# Weighing a drum's stretching by its two minima

A conducting nanodrum above a gate softens as the voltage rises, then stiffens as its deflection stretches it. The elastic force at centre deflection $z$ is $k_1z+k_3z^3$. Can $k_3$ be found for drum A without measuring any deflection? The curves come from a model with one fixed parabolic shape, constant voltage during the motion, $k_1=1$ N/m, radius 2 µm and gap 200 nm.

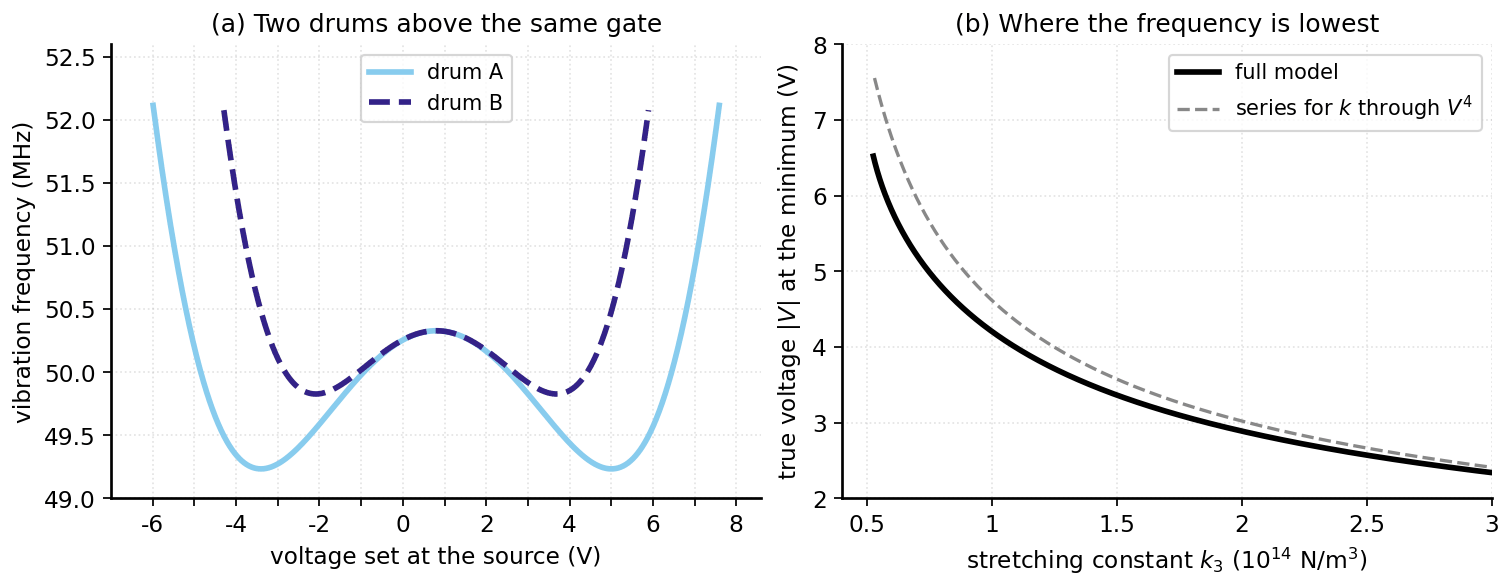

## From the minima to $k_3$

Around their shared crest in (a), the two drums are indistinguishable. Deflection starts as $V^2$, so stretching adds to the stiffness only as $V^4$; the crest's curvature carries no information on $k_3$. The minima do.

For the light blue curve they lie at about $-3.4$ and $+5.0$ V, each readable to $\pm0.1$ V. Half their separation is the true voltage at the minimum:

$$|V|=\frac{5.0-(-3.4)}{2}=4.2\pm0.1\ \text{V}.$$

The constant offset between source setting and true voltage cancels. The vibrating mass isn't needed either: it scales the frequency but doesn't move the minima.

Enter (b) at this height and go across to the black curve, which gives $k_3\approx1.0\times10^{14}$ N/m³. There it falls by roughly 2.5 V per $10^{14}$ N/m³, so 0.1 V becomes 0.04 on the horizontal scale. Allowing another 0.03 for reading the crossing,

$$k_3=(1.00\pm0.07)\times10^{14}\ \text{N/m}^3.$$

## The error that reading doesn't cover

Continue at the same height to the grey curve. Its crossing lies outside this interval: for drum A, cutting off the stiffness series at $V^4$ costs more than reading the graph. Repeat the construction for drum B, at 2.9 V, and the two crossings are about as far apart as before, roughly 0.16 on the horizontal scale. But the black curve is flatter there, so the same 0.1 V now becomes about 0.13, and the reading error has caught up with the cut-off.

The $\pm0.07$ covers reading alone. In a real drum, the deflection can change shape with voltage, which would shift the calibration in (b) itself.